# When the parked reticle cools at its own rate

Dear colleague,

The steady-state formula for reticle-heating magnification uses one time constant for two different places. In your two-reticle double exposure, each reticle is heated on the stage and cools while it is away from the beam. The formula takes the cooling rate to be the same in both places. I want to show you where that enters, what replaces it, and how many nanometres it moves at the edge of your field.

## The model and its conventions

Let $M$ be the relative magnification error of the image, measured from the cold reticle and positive when the image is enlarged. I quote it in nanometres of displacement per millimetre from the field centre, so 1 nm/mm is one part per million.

One thermal mode carries the heat. Its temperature excess $\theta$ above the surroundings obeys

$$C\,\frac{d\theta}{dt}=P(t)-G(t)\,\theta ,\qquad M=\kappa\,\theta ,$$

with a constant heat capacity $C$, absorbed power $P$, heat-loss conductance $G$ and constant $\kappa$. The surroundings have the same temperature in both places, and $G$ does not depend on $\theta$.

During exposure $P=P_0$ and $G=G_e$ are constant. With $\tau=C/G_e$ and $M_s=\kappa P_0/G_e$,

$$\frac{dM}{dt}=\frac{M_s-M}{\tau}.$$

Both $\tau$ and $M_s$ thus belong to the exposure position. During idling $P=0$, and

$$\frac{dM}{dt}=-g(t)\,M ,\qquad g(t)=\frac{G(t)}{C}.$$

The reticle is exposed for $t_1$ and idles for $t_2$, over and over. Write $M_p$ for the peak at the end of exposure and $M_t$ for the trough at the end of idling. Use the abbreviations

$$a=e^{-t_1/\tau},\qquad u=t_2/\tau,\qquad b=e^{-u},\qquad q=ab .$$

## Where the assumption enters

Integrating over one exposure gives

$$M_p=M_s(1-a)+a\,M_t .$$

No assumption about cooling away from the stage has been used here. It comes in with the second relation, over one idle interval:

$$M_t=M_p\,\exp\!\left(-\int_{\rm idle} g\,dt\right).$$

Setting $g=1/\tau$ turns the exponential into $b$. Eliminating $M_t$ then yields the familiar result

$$M_p^{(0)}=M_s\,\frac{1-e^{-t_1/\tau}}{1-e^{-(t_1+t_2)/\tau}},\qquad M_t^{(0)}=M_p^{(0)}e^{-t_2/\tau}.$$

Now drop the equality of rates and define the mean fractional excess of the idle rate,

$$\varepsilon=\frac{\tau}{t_2}\int_{\rm idle} g\,dt-1 .$$

A negative $\varepsilon$ means slower cooling away from the stage. Because $g\ge 0$, $\varepsilon$ cannot fall below $-1$. If the reticle visits several stations while idle, each with its own rate, their order does not matter to $M_t$, since the integral alone appears.

The idle factor becomes $b\,e^{-\varepsilon u}$, and the two relations give

$$M_p=M_s\,\frac{1-a}{1-q\,e^{-\varepsilon u}},\qquad M_t=M_p\,e^{-(1+\varepsilon)u}.$$

This is the old formula with $t_2$ replaced by an effective idle time $(1+\varepsilon)t_2$, while $t_1$, $\tau$ and $M_s$ stay as they were. A deviation from this steady state is multiplied by $q\,e^{-\varepsilon u}$ in each cycle. That factor is below 1, because $a<1$ and the idle factor is at most 1, so the cycle converges to it.

## The first correction

Expand the peak as a geometric series:

$$M_p=M_s(1-a)\sum_{n=0}^{\infty}q^n e^{-n\varepsilon u}.$$

The term with index $n$ is what remains of the heat absorbed $n$ cycles ago. That heat has passed through $n$ idle intervals, so it feels the altered cooling $n$ times. To first order in $\varepsilon$, each term changes by the factor $1-n\varepsilon u$. With $\sum n q^n=q/(1-q)^2$,

$$\Delta M_p=-\varepsilon u\,M_s\,\frac{(1-a)\,q}{(1-q)^2},$$

or, relative to the equal-rate peak,

$$\frac{\Delta M_p}{M_p^{(0)}}=-\varepsilon\,\frac{t_2/\tau}{e^{(t_1+t_2)/\tau}-1}.$$

The trough follows from the exposure relation. Since $M_s$ and $a$ are fixed, $\Delta M_p=a\,\Delta M_t$, and therefore

$$\frac{\Delta M_t}{M_t^{(0)}}=-\varepsilon\,\frac{t_2/\tau}{1-e^{-(t_1+t_2)/\tau}} .$$

The trough changes more than the peak, by the factor $1/a$ in absolute terms and $1/q$ in relative terms. At a time $s$ after the start of an exposure pass, the difference between the two solutions obeys the source-free equation, so

$$\Delta M(s)=\Delta M_t\,e^{-s/\tau}.$$

The first fields of a pass carry the largest error. The drift during a pass, $M_p-M_t$, changes by $-(1-a)\Delta M_t$. Slow idle cooling thus raises the whole level of magnification and reduces the drift at the same time. A smaller drift is no evidence of a cooler reticle.

The next term in the expansion uses $\sum n^2q^n=q(1+q)/(1-q)^3$. Its ratio to the first correction is

$$-\frac{\varepsilon u}{2}\,\frac{1+q}{1-q},$$

for the peak and the trough alike. Each exponential in the series is convex in $\varepsilon$, so the full peak lies above its linear estimate for either sign of $\varepsilon$. The same holds for the trough.

You might hope to escape the correction by exchanging reticles more often. Let $t_1$ and $t_2$ both shrink relative to $\tau$ at a fixed ratio. Peak and trough then merge at

$$M\to M_s\,\frac{t_1}{t_1+(1+\varepsilon)t_2}.$$

The drift vanishes in this limit, but the first relative correction tends to $-\varepsilon t_2/(t_1+t_2)$. Fast alternation removes the ripple and leaves the error in the mean.

## Your double exposure, in numbers

Take this sequence: reticle A exposes a batch of wafers, the reticles are exchanged, reticle B exposes the same wafers in the same order, and the reticles are exchanged back. Each exposure pass lasts 300 s and each exchange 15 s. For either reticle $t_1$ is one pass, and $t_2$ is the other reticle's pass plus two exchanges, which makes 330 s.

The rest is a model system. I use an assumed time constant $\tau$ of 600 s on the stage and an assumed saturation magnification of 1.5 nm/mm for reticle A. For the idle rate I take an assumed mean of 0.8 times the stage rate, hence $\varepsilon$ = −0.2. The effective idle time is then 264 s.

For reticle A the steady cycle is as follows, with all entries in nm/mm:

| Quantity | Equal rates | First correction | Corrected to first order | Full expression |
|---|---:|---:|---:|---:|
| Peak | 0.908 | 0.0538 | 0.962 | 0.969 |
| Trough | 0.524 | 0.0886 | 0.612 | 0.624 |
| Drift in a pass | 0.384 | −0.0349 | 0.349 | 0.345 |

The first correction is 5.92 % of the equal-rate peak and 16.9 % of the equal-rate trough. The second-order term is 11.4 % of the first-order one.

Suppose that the lens correction subtracts the equal-rate prediction. At a distance of 13 mm from the field centre, the first correction leaves a displacement of 1.15 nm at the start of A's pass and 0.699 nm at its end. The full expression gives 1.30 nm and 0.788 nm. These are errors of A's image against a fixed grid.

How well does the first correction hold as the idle rate departs further from the stage rate? The plot shows the displacement that the equal-rate prediction leaves at 13 mm from the field centre, at the start and end of A's pass, against $\varepsilon$, with $t_1$ = 300 s, $t_2$ = 330 s, $\tau$ = 600 s and $M_s$ = 1.5 nm/mm held fixed. The full curves touch their straight lines at $\varepsilon=0$ and lie above them on both sides, so the first correction understates the error when idle cooling is slower and overstates its size when idle cooling is faster.

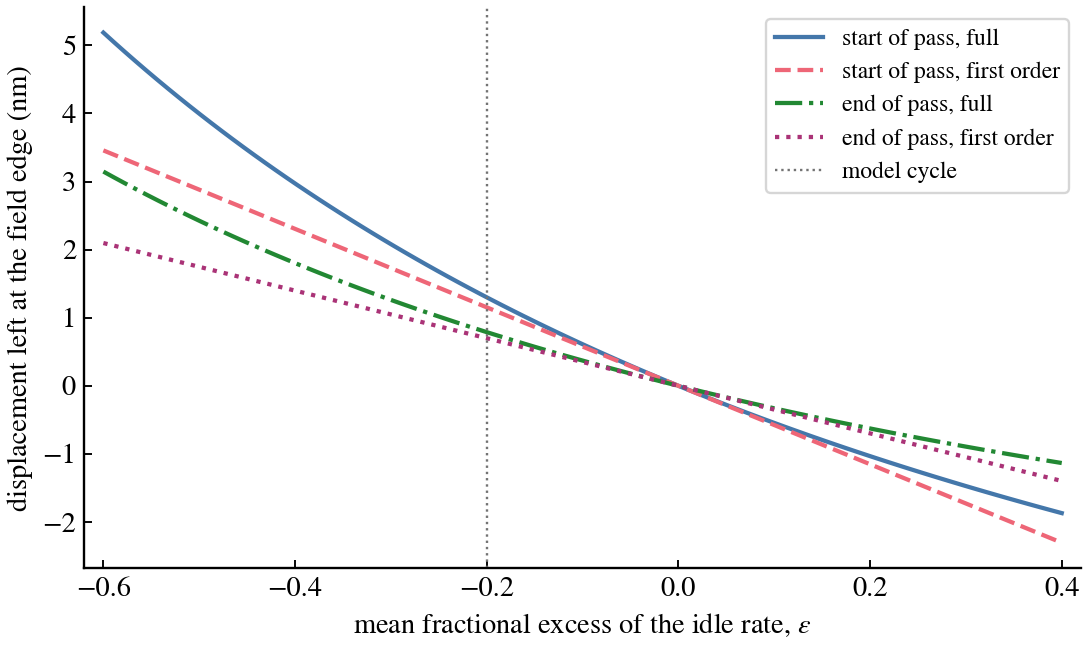

The overlay between the two exposures is a different quantity. A field exposed at time $s$ in A's pass is exposed at the same $s$ in B's pass. If the reticles share $\tau$ and $\varepsilon$, their magnifications differ through $M_s$ alone, and the relative displacement at distance $x$ is

$$x\left(M_{s,A}-M_{s,B}\right)\frac{\Delta M_A(s)}{M_{s,A}} .$$

With an assumed saturation of 0.9 nm/mm for B, the full expression gives 0.520 nm between the two images at the start of the pass. For equal saturations the errors cancel between A and B, though each image still misses the fixed grid.

That cancellation needs equal idle cooling as well as equal absorption. If two reticles with A's saturation are parked differently, one at $\varepsilon$ = −0.2 and the other at $\varepsilon=0$, the whole 1.30 nm appears between the exposures.

## Do not repair it by refitting one time constant

It is tempting to keep the old formula and take $\tau$ from a cooling curve of the parked reticle. For a constant idle rate this gives $\tau/(1+\varepsilon)$, here 750 s. Put that into the equal-rate formula and leave $M_s$ at its known value. The predicted peak is 0.870 nm/mm and the predicted trough 0.560 nm/mm.

Compare these with the full values in the table. The trough has moved towards the right answer, but the peak has moved away from it. The refit slows the cooling, as it should, and also slows the approach to saturation under the beam, where the old time constant was correct. One number cannot serve both intervals when their rates differ.

## How to measure the missing parameter

You can obtain $\varepsilon$ from one steady exposure pass without knowing $M_s$. Read the magnification at the start, the middle and the end of the pass, and call the readings $M_t$, $M_h$ and $M_p$. The distance to saturation shrinks by the same factor $\sqrt a$ in each half, so

$$\sqrt a=\frac{M_p-M_h}{M_h-M_t},\qquad \tau=-\frac{t_1}{\ln a}.$$

In the steady cycle the reading at the start is also the trough after the next idle interval. The idle relation then gives

$$\varepsilon=\frac{\tau}{t_2}\ln\frac{M_p}{M_t}-1 .$$

For the model cycle the middle reading is 0.818 nm/mm, and the two formulas return the $\varepsilon$ that was put in.

Please watch the zero of the magnification scale. A constant offset cancels from the differences that give $\tau$, but it remains in the ratio $M_p/M_t$. A positive offset brings that ratio closer to 1 and imitates slow cooling. With an assumed offset of 0.05 nm/mm, the model cycle would yield $\varepsilon$ = −0.249 instead of −0.2. The reference therefore has to be the cold reticle at the temperature of its surroundings.

The accuracy you need follows from the derivative of the full trough,

$$\frac{\partial M_t}{\partial\varepsilon}=-\frac{u\,M_t}{1-q\,e^{-\varepsilon u}} .$$

To first order in the error of $\varepsilon$, a residual of 0.2 nm at the field edge at the start of A's pass allows an uncertainty of 0.027 in $\varepsilon$.

A start from cold gives you an independent check. The first peak is $M_s(1-a)$ and contains no $\varepsilon$, because no heat has yet been through an idle interval. After $N$ passes the series stops at $n=N-1$:

$$M_{p,N}=M_s(1-a)\sum_{n=0}^{N-1}q^n e^{-n\varepsilon u}.$$

To first order in $\varepsilon$, the second peak carries the fraction $(1-q)^2$ of the steady correction, and the third carries $(1+2q)(1-q)^2$. In the model cycle these are 42.3 % and 71.8 %. An error of the equal-rate prediction that is already present at the first peak must therefore come from $M_s$, $\tau$ or another premise of the model. An error caused by idle cooling is absent there and grows from the second peak onwards.

For the controller, the change is one substitution: keep $\tau$ and $M_s$ from the stage, and replace the clock time $t_2$ by $(1+\varepsilon)t_2$ for each reticle separately.